# Perfect circulation in a three-resonator junction

**Student:** Three resonators sit on a printed circuit, one at each port, and their capacitors are modulated in time. I am told that the junction circulates perfectly if its two rotating modes are split by the right amount. What exactly is assumed?

**Lecturer:** Phasors follow $\mathrm{Re}[A e^{-i\omega t}]$, and $|A|^2$ of a voltage wave is normalised to its power. The premises are these.

1. The capacitor at port $n+1$ repeats the modulation of the capacitor at port $n$ one third of a modulation period later. The resonators and their connections are otherwise identical.
2. At the signal frequency the junction acts as a linear, time-invariant network. It dissipates nothing, sends no power into modulation sidebands, and takes no net power from the modulation.
3. Equal waves at the three ports, the in-phase pattern, are reflected with coefficient $-1$.
4. Each of the two rotating patterns couples to one mode of its own. The modes have angular frequencies $\omega_+$ and $\omega_-$ and the same amplitude decay rate $g$ into the ports. Besides this resonant path, each rotating pattern has a direct reflection of $-1$.

A perfect circulator sends all power from port 1 to 2, from 2 to 3 and from 3 to 1, or all of it the opposite way round, with no reflection.

## Symmetry fixes the patterns

**Student:** The capacitors can differ from each other at a given instant. How can you call the junction symmetric?

**Lecturer:** Relabel the ports by one step and delay everything by $\tau$, one third of the modulation period. Premise 1 says that this gives the same circuit. The delay multiplies an incoming phasor at $\omega$ by $e^{i\omega\tau}$, and it multiplies the outgoing phasor at $\omega$ by the same factor. The factor cancels in their ratio, so $S_{j+1,k+1}=S_{jk}$, with port numbers counted cyclically. Three numbers are left:

$$S=\begin{pmatrix} r&u&t\\ t&r&u\\ u&t&r\end{pmatrix}.$$

Here $r$ is the reflection, $t=S_{21}$ is the transmission from port 1 to port 2, and $u=S_{31}$ is the transmission from port 1 to port 3.

**Student:** Then $t$ and $u$ may differ?

**Lecturer:** Yes, since the cyclic step never exchanges the two directions. Now let $z=e^{2\pi i/3}$, so that $z^3=1$ and $1+z+z^2=0$. Take the patterns

$$e_m=\frac{1}{\sqrt3}\begin{pmatrix}1\\ z^m\\ z^{2m}\end{pmatrix},\qquad m=0,+1,-1.$$

The first row of $S$ acting on $e_m$ gives $(r+uz^m+tz^{-m})/\sqrt3$, because $z^{2m}=z^{-m}$. The second row gives $z^m$ times this value, and the third gives $z^{2m}$ times it. Hence $e_m$ is an eigenvector with eigenvalue

$$s_m=r+uz^m+tz^{-m}.$$

Add the three eigenvalues with weights $1$, $z^m$ or $z^{-m}$. The sums of powers of $z$ leave one unknown each time:

$$r=\frac{s_0+s_++s_-}{3},\qquad t=\frac{s_0+zs_++z^{-1}s_-}{3},\qquad u=\frac{s_0+z^{-1}s_++zs_-}{3}.$$

**Student:** Which way does the plus pattern rotate?

**Lecturer:** At port $n$ its wave is proportional to $\cos[2\pi(n-1)/3-\omega t]$. The crest reaches port 1 at $\omega t=0$, port 2 at $\omega t=2\pi/3$ and port 3 at $\omega t=4\pi/3$. It runs $1\to2\to3$, and the minus pattern runs the other way.

## The reflection of a rotating pattern

**Student:** Premise 3 gives $s_0=-1$. For $s_\pm$ you need the coupling strengths, and you have not given me any.

**Lecturer:** Energy conservation supplies them. Let $|a|^2$ be the energy in one rotating mode, let $b$ be the incoming amplitude of its pattern and $b'$ the outgoing one. With mode frequency $\omega_m$ and unknown complex couplings $\kappa$ and $d$, premise 4 reads

$$\frac{da}{dt}=-(i\omega_m+g)a+\kappa b,\qquad b'=-b+d\,a.$$

The stored energy changes at the rate

$$\frac{d|a|^2}{dt}=-2g|a|^2+2\,\mathrm{Re}(\kappa a^*b).$$

The net power flowing in is

$$|b|^2-|b'|^2=-|d|^2|a|^2+2\,\mathrm{Re}(d^*a^*b).$$

By premise 2 the two are equal. At a given instant $a$ is set by the past and $b$ can be chosen freely, so the terms must match separately:

$$|d|^2=2g,\qquad \kappa=d^*.$$

**Student:** You did not use reciprocity there.

**Lecturer:** The energy balance was enough. For a steady wave at $\omega$, replace $d/dt$ by $-i\omega$ and define $\delta_m=\omega-\omega_m$. Then $a=\kappa b/(g-i\delta_m)$. With $d\kappa=|d|^2=2g$ this gives

$$s_m=\frac{b'}{b}=-1+\frac{2g}{g-i\delta_m}=\frac{g+i\delta_m}{g-i\delta_m}.$$

Numerator and denominator are complex conjugates, so $|s_m|=1$ and

$$s_m=e^{2i\arctan(\delta_m/g)}.$$

The phase rises steadily from $-\pi$ to $\pi$ as $\delta_m$ runs from $-\infty$ to $\infty$. Each phase strictly between these ends therefore belongs to one detuning.

## No reflection forces the splitting

**Student:** Now you will pick convenient phases and show that they work. I would like to know whether others work too.

**Lecturer:** Then start from what every perfect circulator needs, $r=0$. With $s_0=-1$ this says

$$s_++s_-=1.$$

Write $s_-=1-s_+$ and use $|s_-|=|s_+|=1$:

$$1=|1-s_+|^2=1-2\,\mathrm{Re}\,s_++|s_+|^2=2-2\,\mathrm{Re}\,s_+.$$

So $\mathrm{Re}\,s_+=\tfrac12$, which leaves $s_+=e^{i\pi/3}$ or $s_+=e^{-i\pi/3}$. In both cases $s_-=1-s_+$ is the complex conjugate of $s_+$. There are no other solutions.

**Student:** That removes the reflection. The power could still divide between the other two ports.

**Lecturer:** Insert the first solution into the transmissions. Since $zs_+=e^{i\pi}=-1$ and $z^{-1}s_-=e^{-i\pi}=-1$,

$$t=\frac{-1-1-1}{3}=-1.$$

For the other direction, $z^{-1}s_+=e^{-i\pi/3}$ and $zs_-=e^{i\pi/3}$, whose sum is 1, so

$$u=\frac{-1+1}{3}=0.$$

All power goes $1\to2\to3\to1$. The second solution exchanges $s_+$ and $s_-$, which exchanges $t$ and $u$ and reverses the circulation. Under these premises, a junction without reflection is a perfect circulator.

**Student:** And the mode frequencies?

**Lecturer:** For the first solution the phase of $s_+$ is $\pi/3$, so $\arctan(\delta_+/g)=\pi/6$. The phase of $s_-$ is the opposite one. Therefore

$$\omega-\omega_+=\frac{g}{\sqrt3},\qquad \omega-\omega_-=-\frac{g}{\sqrt3}.$$

Adding these equations gives $\omega=(\omega_++\omega_-)/2$, which we call $\omega_0$. Subtracting them gives $\omega_--\omega_+=2g/\sqrt3$. Including the reversed solution, perfect circulation occurs if and only if

$$\boxed{\;|\omega_+-\omega_-|=\frac{2g}{\sqrt3}\quad\text{and}\quad \omega=\omega_0=\frac{\omega_++\omega_-}{2}\;}$$

The modes lie at $\omega_0+g/\sqrt3$ and $\omega_0-g/\sqrt3$. The power circulates in the sense in which the lower-frequency mode rotates.

## Two objections

**Student:** I would have made the splitting as large as possible. More splitting means more difference between the directions.

**Lecturer:** Stay at the midpoint and let the modes lie at $\omega_\pm=\omega_0\mp xg$ with $x\ge0$. Then

$$s_\pm=\frac{1\pm ix}{1\mp ix}=\frac{1-x^2\pm2ix}{1+x^2}.$$

Inserting these into the formulas for $r$, $t$ and $u$, with $z^{\pm1}=(-1\pm i\sqrt3)/2$, gives

$$r=\frac{1-3x^2}{3(1+x^2)},\qquad t=-\frac{2(1+\sqrt3x)}{3(1+x^2)},\qquad u=-\frac{2(1-\sqrt3x)}{3(1+x^2)}.$$

At $x=0$ the two transmissions are equal, $t=u=-\tfrac23$, and $r=\tfrac13$. At $x=1/\sqrt3$ both $r$ and $u$ vanish. As $x\to\infty$ both transmissions tend to zero and $r\to-1$: the modes have moved away from the signal, and the direct reflection is left.

Where does the power entering port 1 go as the splitting grows? The plot shows the fractions $|t|^2$, $|u|^2$ and $|r|^2$ against $x$, with the signal held at the midpoint. All the power reaches port 2 at $x=1/\sqrt3$; beyond that, this share falls and reflection takes over.

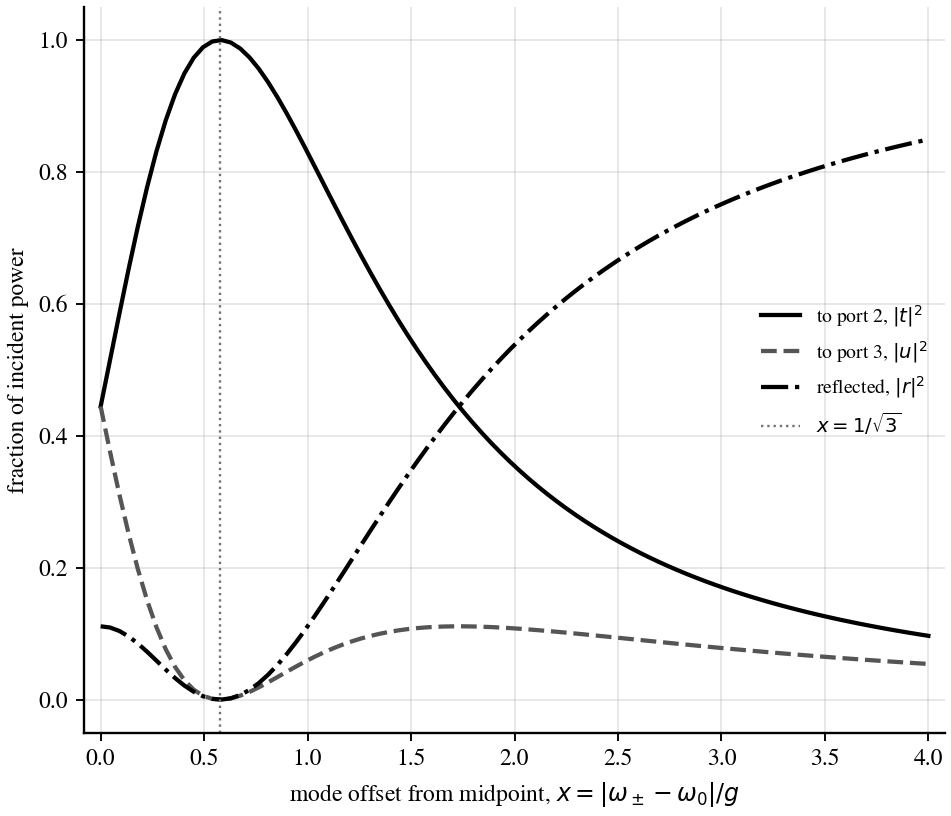

**Student:** Then my second objection. You gave the rotating patterns a direct reflection of $-1$. The in-phase reflection alone does not tell me that.

**Lecturer:** Correct, and the answer depends on it. Suppose the direct reflection of the rotating patterns were $+1$ while $s_0$ stayed at $-1$. The output equation becomes $b'=b+d\,a$. The same energy balance now gives $|d|^2=2g$ and $\kappa=-d^*$, so

$$s_m=1-\frac{2g}{g-i\delta_m}=-e^{2i\arctan(\delta_m/g)}.$$

The required values $s_\pm$ are unchanged, since they followed from $s_0=-1$ and unit modulus. But now $2\arctan(|\delta_m|/g)=2\pi/3$, hence $|\delta_m|=\sqrt3\,g$. The needed splitting would be three times as large. Premise 4 therefore has to name the direct reflection.

## A lumped circuit in numbers

**Student:** Give me a board, then. The signal is at 130 MHz.

**Lecturer:** Take a model junction that obeys the four premises, with its midpoint at $f_0=\omega_0/2\pi=$ 130 MHz. Let both rotating modes have an assumed loaded quality factor $Q=\omega_0/(2g)$ of 10. Then

$$g=\frac{\pi f_0}{Q},\qquad \frac{|\omega_+-\omega_-|}{2\pi}=\frac{g}{\pi\sqrt3}=\frac{f_0}{\sqrt3\,Q}.$$

The decay rate is $g=$ 4.08 × 10⁷ s⁻¹, and the required splitting is 7.51 MHz. For circulation $1\to2\to3\to1$, the plus mode goes to 126.25 MHz and the minus mode to 133.75 MHz.

**Student:** And if my modulation makes the splitting 1.1 times the required value, with the midpoint and $g$ unchanged?

**Lecturer:** Call that factor $k$. Then $x=k/\sqrt3$, and the midpoint formulas become

$$r=\frac{1-k^2}{3+k^2},\qquad u=-\frac{2(1-k)}{3+k^2}.$$

With $k=$ 1.1, the return loss $-20\log_{10}|r|$ is 26.0 dB and the isolation $-20\log_{10}|u|$ is 26.5 dB. At $k=1$ both $r$ and $u$ are zero, and the model junction passes all the power from port 1 to port 2.